## A three-function model of germanium pile-up at constant oxidation rate

### Premises and scaled equations

A thick Si$_{1-x}$Ge$_x$ layer with uniform Ge fraction $x_0=$ 0.2 is oxidized in dry oxygen at 900 °C. Four premises define the problem:

1. The oxide/alloy interface recedes into the alloy at constant speed $v$.
2. The oxide takes up Si and no Ge (total rejection).
3. Si and Ge interdiffuse with a constant coefficient $D$ on a lattice of constant site density.
4. The alloy is semi-infinite, and $x\le 1$ everywhere.

Let $z\ge 0$ be the distance from the moving interface into the alloy. In this frame the alloy drifts toward the interface at speed $v$, so the Ge flux toward the interface, divided by the site density, is $vx+D\,\partial x/\partial z$. Total rejection makes it vanish at $z=0$. With

$$c=\frac{x}{x_0},\qquad \zeta=\frac{vz}{D},\qquad \tau=\frac{v^2t}{D},$$

the problem becomes

$$\frac{\partial c}{\partial\tau}=\frac{\partial^2c}{\partial\zeta^2}+\frac{\partial c}{\partial\zeta},\qquad \left(\frac{\partial c}{\partial\zeta}+c\right)_{\zeta=0}=0,\qquad c(\infty,\tau)=1 .$$

Integrating the first equation over $\zeta$ gives the Ge balance

$$\frac{d}{d\tau}\int_0^\infty (c-1)\,d\zeta=1 .$$

The excess Ge therefore grows in proportion to the recession depth $vt=(D/v)\,\tau$.

### How many functions are needed

Try the bulk value plus one decaying function, $c=1+a(\tau)g(\zeta)$. The interface condition reads $1+a\,[g'(0)+g(0)]=0$, which forces $a$ to be constant. The excess is then constant too, in conflict with the Ge balance. At least two decaying functions are required.

Two suffice. Take the basis $\{1,\;e^{-\zeta},\;\zeta e^{-\zeta}\}$ and write $\mathcal L=\partial_\zeta^2+\partial_\zeta$. Then

$$\mathcal L\,1=0,\qquad \mathcal L\,e^{-\zeta}=0,\qquad \mathcal L\,(\zeta e^{-\zeta})=-e^{-\zeta},$$

so $\mathcal L$ maps the basis into its own span. For $c=1+(a+b\zeta)e^{-\zeta}$ the equation of motion reduces to

$$\frac{d}{d\tau}\begin{pmatrix}1\\a\\b\end{pmatrix}=K\begin{pmatrix}1\\a\\b\end{pmatrix},\qquad K=\begin{pmatrix}0&0&0\\0&0&-1\\0&0&0\end{pmatrix}.$$

Since $K^2=0$, the exponential series ends after its linear term: $e^{K\tau}=1+K\tau$.

### Closed solution

The interface condition gives $1+b=0$, hence $b=-1$ at all times. The excess is $\int_0^\infty(a+b\zeta)e^{-\zeta}d\zeta=a+b$. Choose it to be zero at $\tau=0$, so that the model starts with the same amount of Ge as the uniform alloy. Then $a(0)=1$ and $a(\tau)=1+\tau$, which gives

$$\boxed{\,c(\zeta,\tau)=1+(1+\tau-\zeta)\,e^{-\zeta},\qquad \frac{x_s}{x_0}=2+\tau=2+\frac{v^2t}{D}\,}$$

where $x_s$ is the Ge fraction at the interface. This solves the full diffusion problem for the initial profile $1+(1-\zeta)e^{-\zeta}$. That profile is enriched for $\zeta<1$ and depleted by an equal amount for $\zeta>1$.

The profile falls from the interface to a minimum $1-e^{-(2+\tau)}>0$ at $\zeta=2+\tau$ and then rises toward 1. Its largest value is therefore $x_s$, and the premise $x\le1$ holds up to $\tau=1/x_0-2=$ 3.

For a threshold $x_c\ge 2x_0$, the recession depth in the model is

$$d_{\rm model}=\frac{D}{v}\left(\frac{x_c}{x_0}-2\right).$$

### The uniform starting alloy

For the general statement, the initial condition is $c(\zeta,0)=1$. A Laplace transform in $\tau$, with variable $p$, gives the decaying solution

$$\hat c=\frac1p+B\,e^{-\lambda\zeta},\qquad \lambda=\frac{1+\sqrt{1+4p}}{2},\qquad \lambda(\lambda-1)=p .$$

The interface condition requires $B(\lambda-1)=1/p$, hence $B=\lambda/p^2$. Let $S(\tau)=x_s/x_0$, with $S(0)=1$. The transform of its derivative is

$$p\hat S-1=\frac{\lambda}{p}=\frac{1}{2p}+\frac{1}{2p\sqrt{1+4p}}+\frac{2}{\sqrt{1+4p}} .$$

The functions $\operatorname{erf}(\sqrt\tau/2)$ and $e^{-\tau/4}/\sqrt{\pi\tau}$ have the transforms $1/(p\sqrt{1+4p})$ and $2/\sqrt{1+4p}$. Therefore

$$\frac{dS}{d\tau}=\frac12\left[1+\operatorname{erf}\frac{\sqrt\tau}{2}\right]+\frac{e^{-\tau/4}}{\sqrt{\pi\tau}} .$$

With $u=\sqrt\tau=v\sqrt{t/D}$ this is $dS/du=u[1+\operatorname{erf}(u/2)]+(2/\sqrt\pi)e^{-u^2/4}$. Integration by parts from $u=0$ yields

$$\boxed{\,\frac{x_s}{x_0}=\left(1+\frac{u^2}{2}\right)\left[1+\operatorname{erf}\frac u2\right]+\frac{u}{\sqrt\pi}\,e^{-u^2/4}\,}$$

### Comparison

Subtracting this result from the model's $2+u^2$ leaves the lag of the uniform start,

$$\delta(u)=\left(1+\frac{u^2}{2}\right)\operatorname{erfc}\frac u2-\frac{u}{\sqrt\pi}\,e^{-u^2/4},\qquad \delta(0)=1 .$$

Its derivative is $\delta'(u)=u\operatorname{erfc}(u/2)-(2/\sqrt\pi)e^{-u^2/4}$. The inequality $\operatorname{erfc}y<e^{-y^2}/(\sqrt\pi\,y)$ for $y>0$, used with $y=u/2$, has two consequences: $\delta'<0$, and

$$\delta(u)<\frac{2}{\sqrt\pi\,u}\,e^{-u^2/4}.$$

The lag thus decreases steadily from 1 to 0, and it is positive at every finite $u$. The uniform alloy approaches the line $2+v^2t/D$ from below.

The same function corrects the threshold depth. If the uniform alloy reaches $x_c$ at $u=u_c$, then $x_c/x_0=2+u_c^2-\delta(u_c)$, so

$$d_{\rm uniform}=\frac{D}{v}\left[\frac{x_c}{x_0}-2+\delta(u_c)\right].$$

For $x_c\ge2x_0$ the model's depth is a lower bound, and the extra depth is less than $D/v$.

### Numbers

Assume $v=$ 0.004 nm/s and $D=$ 0.012 nm²/s. The results below belong to this model system. The pile-up length is $D/v=$ 3 nm, and one unit of $\tau$ lasts $D/v^2=$ 750 s.

| $\tau$ | Time (s) | Recession depth (nm) | $x_s$, three functions | $x_s$, uniform start |
|---|---|---|---|---|
| 0 | 0 | 0 | 0.400 | 0.200 |
| 1 | 750 | 3 | 0.600 | 0.544 |
| 2 | 1500 | 6 | 0.800 | 0.770 |
| 3 | 2250 | 9 | 1 | 0.982 |

For a threshold $x_c=$ 0.8, the three-function model gives a recession depth of 6 nm, reached after 1500 s. Solving the boxed transient for the uniform alloy gives $u_c=$ 1.46 and a depth of 6.42 nm, reached after 1600 s. The difference, 0.419 nm, equals $(D/v)\,\delta(u_c)$ with $\delta(u_c)=$ 0.140.

The plot below shows the interface fraction $x_s$ against the recession depth $vt$ for both starts, with $x_0=$ 0.2 and $D/v=$ 3 nm held fixed. The uniform alloy starts at half the three-function value and approaches the straight line from below. Near the threshold $x_c$ the two curves are already close, and the uniform alloy crosses it at a slightly greater depth.

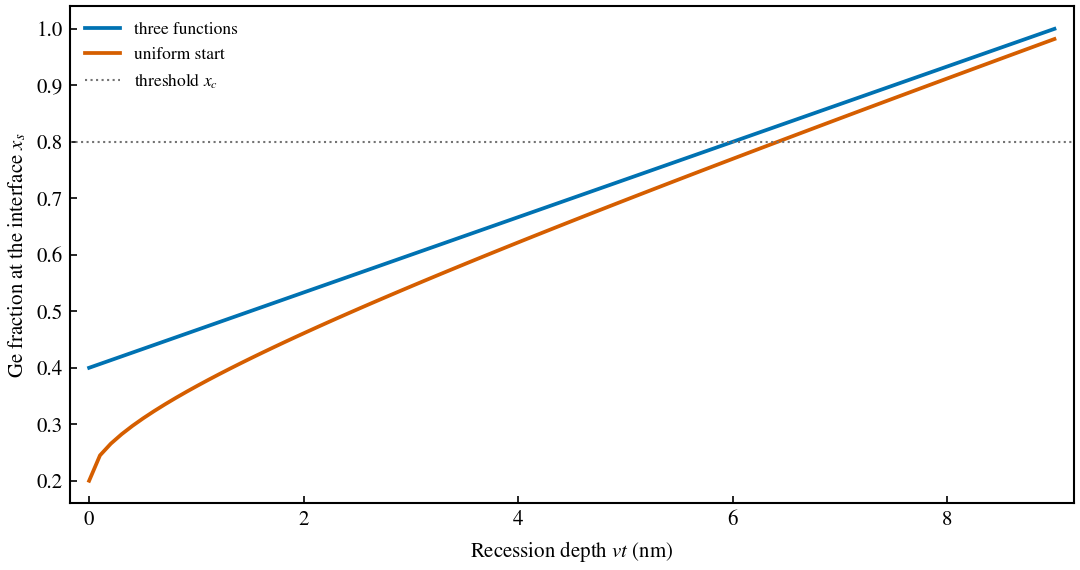

The two starts contain equal amounts of Ge and obey the same equations. Their difference in surface composition is the decaying term $\delta$, while the three functions carry the whole late-time law, including its constant 2.